Generalised Unsöld theorem: symmetry of closed-shell densities, Fock operators and states

An orthonormal set of partner functions of an irreducible representation (irrep) spans a space that every symmetry operation maps onto itself. Equal occupation of the partners therefore gives an invariant density matrix. The derivation below starts from this fact, obtains the addition theorem of spherical harmonics as a special case, and then treats the Fock operator and the many-electron state. The last section applies the results to a t2g⁶ shell.

1. Premises and conventions

G is a finite group, or the rotation group SO(3), of orthogonal transformations g of space about a fixed origin. An operation acts on a function by

  (P(g)ψ)(r) = ψ(g⁻¹r).

Since g preserves volume, P(g) is unitary. The functions ψ₁ … ψ_d are orthonormal partners of an irrep of dimension d:

  P(g)ψₖ = Σⱼ ψⱼ Dⱼₖ(g).

Orthonormality gives Dⱼₖ(g) = ⟨ψⱼ|P(g)ψₖ⟩. Since P(g) preserves inner products, D(g) is a unitary matrix, D D† = 1.

A shell is the set of these d orbitals, each available with spin up and spin down. It is filled when all 2d spin orbitals are occupied. It is evenly filled when, for each spin σ separately, all d partners have the same occupation n_σ, with 0 ≤ n_σ ≤ 1. 

2. The invariant kernel

Define

  Γ(r, r′) = Σₖ ψₖ(r) ψₖ*(r′).

Apply the same operation to both arguments and insert the transformation law:

  Γ(g⁻¹r, g⁻¹r′)
   = Σₖ [Σⱼ ψⱼ(r) Dⱼₖ] [Σₘ ψₘ*(r′) Dₘₖ*]
   = Σⱼₘ ψⱼ(r) [Σₖ Dⱼₖ Dₘₖ*] ψₘ*(r′)
   = Σⱼₘ ψⱼ(r) (D D†)ⱼₘ ψₘ*(r′)
   = Γ(r, r′).

The last step uses D D† = 1. This is the generalised Unsöld theorem: the kernel is invariant when r and r′ are transformed together. Setting r′ = r gives the invariance of the density,

  Σₖ |ψₖ(g⁻¹r)|² = Σₖ |ψₖ(r)|².

The proof uses unitarity of D and not its irreducibility, so it also holds for a sum of several complete shells.

3. Spherical harmonics

Take G = SO(3) and the 2l+1 normalised spherical harmonics Yₗₘ of one l, as functions of a unit vector u. By section 2 the sum

  S(u, u′) = Σₘ Yₗₘ(u) Yₗₘ*(u′)

is unchanged when u and u′ are rotated together. Two pairs of unit vectors with the same enclosed angle γ can be rotated into each other, so S depends on γ alone. It can then be evaluated with u′ along z. There

  Yₗₘ(z) = 0 for m ≠ 0,  Yₗ₀(z) = √[(2l+1)/(4π)],

and with u at polar angle γ

  Yₗ₀(u) = √[(2l+1)/(4π)] Pₗ(cos γ).

The product of the two gives the addition theorem

  Σₘ Yₗₘ(u) Yₗₘ*(u′) = [(2l+1)/(4π)] Pₗ(cos γ).

For u = u′ the angle is zero and Pₗ(1) = 1, which leaves Unsöld's theorem

  Σₘ |Yₗₘ(u)|² = (2l+1)/(4π).

For l ≥ 1 the two-point kernel keeps a dependence on the relative angle, while the density is constant on the sphere.

4. Why the filling has to be even

Now allow a general Hermitian occupation matrix n within one shell and one spin:

  γ(r, r′) = Σⱼₖ nⱼₖ ψⱼ(r) ψₖ*(r′).

The steps of section 2 give

  γ(g⁻¹r, g⁻¹r′) = Σⱼₖ (D n D†)ⱼₖ ψⱼ(r) ψₖ*(r′).

The products ψⱼ(r)ψₖ*(r′) are linearly independent because the orbitals are. The density matrix is therefore invariant if and only if D(g) n D(g)† = n for all g, which means that n commutes with every D(g). Schur's lemma for an irrep then gives n = n_σ 1. Within one shell, even filling is necessary as well as sufficient for an invariant density matrix.

For a finite group with |G| elements, an uneven occupation can be averaged:

  n̄ = (1/|G|) Σ_g D(g) n D(g)†.

Multiplying by another D(g′) from the left and D(g′)† from the right permutes the terms of the sum, so n̄ commutes with every D(g′). Each term has the trace of n. Schur's lemma therefore gives

  n̄ = (tr n / d) 1.

The group average of an uneven filling is the even filling with the same number of electrons.

5. The Fock operator

Let every occupied shell a be evenly filled, with occupation n_aσ for spin σ. The density matrix of spin σ and the total density are

  γ_σ(r, r′) = Σₐ n_aσ Γₐ(r, r′),  ρ(r) = Σ_σ γ_σ(r, r).

Both are invariant by section 2. The spin-free Fock operator for electrons of spin σ is

  F_σ = h + J − K_σ.

Here h contains the kinetic energy and the potential of the nuclei and the surroundings. The premise is that this potential is invariant under G. The kinetic energy is invariant under every orthogonal transformation, so h commutes with P(g). With C = e²/(4πε₀), the other two terms are

  J(r) = C ∫ ρ(s)/|r − s| d³s,
  (K_σ f)(r) = C ∫ γ_σ(r, s)/|r − s| f(s) d³s.

Coulomb term. Substitute s = g⁻¹t. Volume and distance are preserved:

  J(g⁻¹r) = C ∫ ρ(g⁻¹t)/|g⁻¹r − g⁻¹t| d³t
   = C ∫ ρ(t)/|r − t| d³t = J(r).

Since P(g) J(r) P(g)⁻¹ is multiplication by J(g⁻¹r), J commutes with P(g).

Exchange term. Write its kernel as A(r, s) = C γ_σ(r, s)/|r − s|. Because (P(g)⁻¹f)(s) = f(gs), the same substitution gives

  (P(g) K_σ P(g)⁻¹ f)(r) = ∫ A(g⁻¹r, s) f(gs) d³s
   = ∫ A(g⁻¹r, g⁻¹t) f(t) d³t
   = ∫ A(r, t) f(t) d³t = (K_σ f)(r).

This step needs the two-point invariance of section 2; invariance of the density alone would not suffice. Altogether

  P(g) F_σ P(g)⁻¹ = F_σ for every g in G,

so the Fock operator is totally symmetric.

Consequence for orbital energies. Let Fⱼₖ = ⟨ψⱼ|F_σψₖ⟩ within one shell. Unitarity of P(g) and the commutation give

  Fⱼₖ = ⟨P(g)ψⱼ|F_σ P(g)ψₖ⟩ = (D†F D)ⱼₖ.

Hence D F = F D, and Schur's lemma gives Fⱼₖ = ε δⱼₖ. The partners have equal diagonal elements and no mutual coupling.

Consequence for iteration. Each eigenspace of F_σ carries a representation of G and can be split into irreps. If the next density matrix again fills complete sets of partners evenly, it is invariant by section 2, and so is the next Fock operator.

6. The filled shell as a many-electron state

Let χ₁ … χ_N be the N = 2d spin orbitals of a filled shell. Their normalised determinant is

  Φ = (N!)^(−1/2) det X,  X_pi = χᵢ(q_p),

where q_p stands for position and spin of electron p. An operation that sends χᵢ to Σⱼ χⱼ Mⱼᵢ replaces X by XM. Since det(XM) = det X · det M,

  Φ → det(M) Φ.

Let space be transformed by D and spin by a matrix U of SU(2). Then M = D ⊗ U, where D has dimension d and U has dimension 2, so

  det M = (det D)² (det U)^d = (det D)²,

because det U = 1.

Spin. For a pure spin rotation D = 1, so Φ is unchanged. Differentiating exp(−iθ n·S/ħ)Φ = Φ at θ = 0 gives n·S Φ = 0 for every axis n. Hence S²Φ = 0, and Φ is a singlet.

Space. Suppose that the character of D is real. Then D and D* have the same character and are equivalent, so det D = (det D)*. Unitarity gives |det D| = 1. Together these yield det D = ±1 and (det D)² = 1. The filled shell is a totally symmetric singlet.

A complex character needs one more condition. In the group C₃, a one-dimensional irrep with D = exp(2πi/3) for the threefold rotation gives (det D)² = exp(4πi/3) ≠ 1. If the shell belonging to D* is filled too, the total factor is (det D)² (det D*)² = |det D|⁴ = 1, and the state is again totally symmetric. The density is invariant in both cases, because phases cancel in Γ.

For several filled shells M is block diagonal and the factors multiply. If each shell has a real character or is filled together with its conjugate, the whole determinant is a totally symmetric singlet.

7. Spin–orbit coupling and double groups

With spin–orbit coupling an operation g acts on space and spin together, and the spinor functions belong to double-group irreps. Consider a filled orthonormal set of spinors whose span is mapped onto itself by every operation g, with a unitary matrix M as in section 6, and by time reversal Θ:

  Θχᵢ = Σⱼ χⱼ Zⱼᵢ.

Θ is antiunitary, so Z is unitary. For a single electron Θ² = −1, which gives Z Z* = −1 and therefore Zᵀ = −Z. Spatial operations and spin rotations commute with Θ. Applying Θ and g in both orders gives

  M Z = Z M*.

Multiplication by Mᵀ from the right and M*Mᵀ = (M M†)* = 1 lead to

  M Z Mᵀ = Z.

Take the Pfaffian of both sides. From Pf(M Z Mᵀ) = det(M) Pf(Z) and Pf(Z)² = det Z ≠ 0 it follows that det M = 1. Such a filled set is totally symmetric in the double group. The argument does not require space and spin to factorise. 

8. Illustration: the t2g⁶ shell of Co³⁺ in LaCoO₃

The model is a low-spin Co³⁺ site in a LaCoO₃ layer of an oxide memory cell. Its site group is taken as Oh, with the axes along the Co–O directions. The t2g orbitals are atomic 3d functions with an assumed Slater radial part R(r) = A r² exp(−ζr) and an assumed exponent ζ = 4.5 Å⁻¹. The results below are those of this model.

Normalisation. The condition ∫₀^∞ R² r² dr = 1 reads A² · 6!/(2ζ)⁷ = 1, so A² = (2ζ)⁷/6!. With the angular factor √[15/(4π)] the three orbitals are

  ψ₁ = B yz exp(−ζr),  ψ₂ = B zx exp(−ζr),  ψ₃ = B xy exp(−ζr),
  B² = [15/(4π)] (2ζ)⁷/6!.

Irreducibility. The operations of Oh permute x, y, z and change their signs, so they map the three products onto each other up to sign. The twofold rotations about x and y are represented by diag(1, −1, −1) and diag(−1, 1, −1). A matrix that commutes with both is diagonal. The threefold rotation g: (x, y, z) → (z, x, y) permutes the orbitals cyclically, ψ₁ → ψ₂ → ψ₃ → ψ₁, and makes the diagonal elements equal. Any matrix that commutes with the whole representation is thus a multiple of 1, so the unitary representation is irreducible. It is T2g.

State. For the fourfold rotation (x, y, z) → (−y, x, z), the inverse is (x, y, z) → (y, −x, z). Hence ψ₁ → −ψ₂, ψ₂ → ψ₁ and ψ₃ → −ψ₃, with det D = −1. The filled shell acquires (−1)² = 1, as required for ¹A1g. Three spin-up electrons, one in each orbital, also have an invariant density, but their determinant changes sign under this spatial rotation. An invariant density therefore does not imply a totally symmetric state.

Density. With two electrons in each orbital,

  ρ₆(r) = 2B² (y²z² + z²x² + x²y²) exp(−2ζr).

This function is unchanged by every permutation and sign change of the coordinates. It is not spherical: it vanishes along [100] and is positive along [111] for r > 0. Total symmetry here means symmetry under Oh.

For comparison, remove one electron from ψ₃ and keep the orbitals fixed:

  ρ₅(r) = B² (2y²z² + 2z²x² + x²y²) exp(−2ζr).

An even filling with five electrons has density (5/6)ρ₆.

Choose a point a at (0.4, 0.2, 0.1) Å. The threefold rotation takes it to b = ga at (0.1, 0.4, 0.2) Å and then to c = g²a at (0.2, 0.1, 0.4) Å. All three lie 0.458 Å from the nucleus. The densities in electrons per Å³ are:

  Filled t2g⁶
   a: 2.15   b: 2.15   c: 2.15

  t2g⁵ with one hole in xy
   a: 1.33   b: 1.95   c: 2.10

  t2g⁵ evenly filled
   a: 1.80   b: 1.80   c: 1.80

The filled shell has the same density at all three points. With the hole in xy, the density at b is 1.46 times that at a, so the threefold symmetry is lost. The mean of the three uneven values is 1.80 electrons per Å³, equal to the evenly filled value, in agreement with the group average of section 4.

The density ratio ρ₅/ρ₆ is plotted along the circle about [111] through a, b and c, at the fixed distance of 0.458 Å from the nucleus. With the hole in xy the ratio differs at the three marked points, so it does not repeat after a third of a turn. Even filling with five electrons gives the constant ratio 5/6.

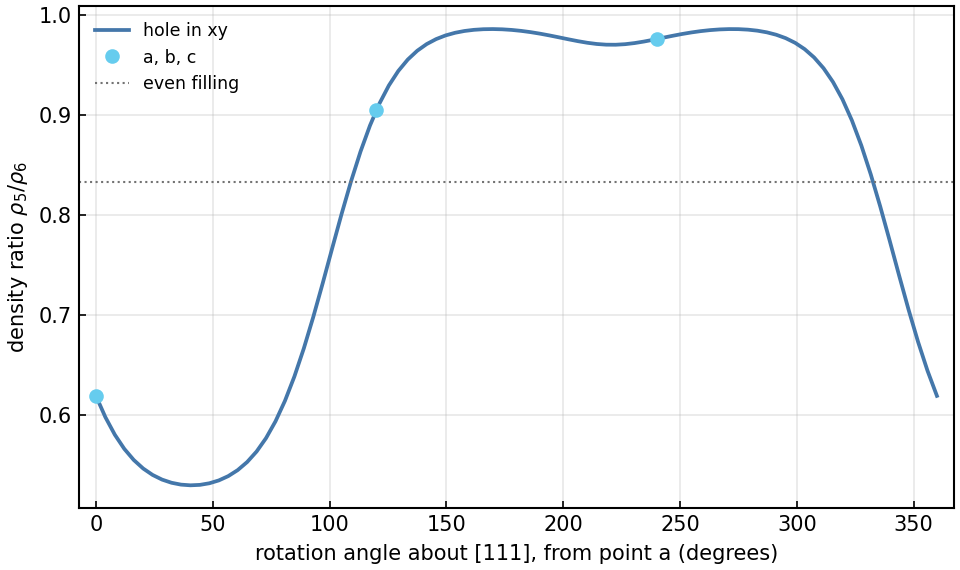

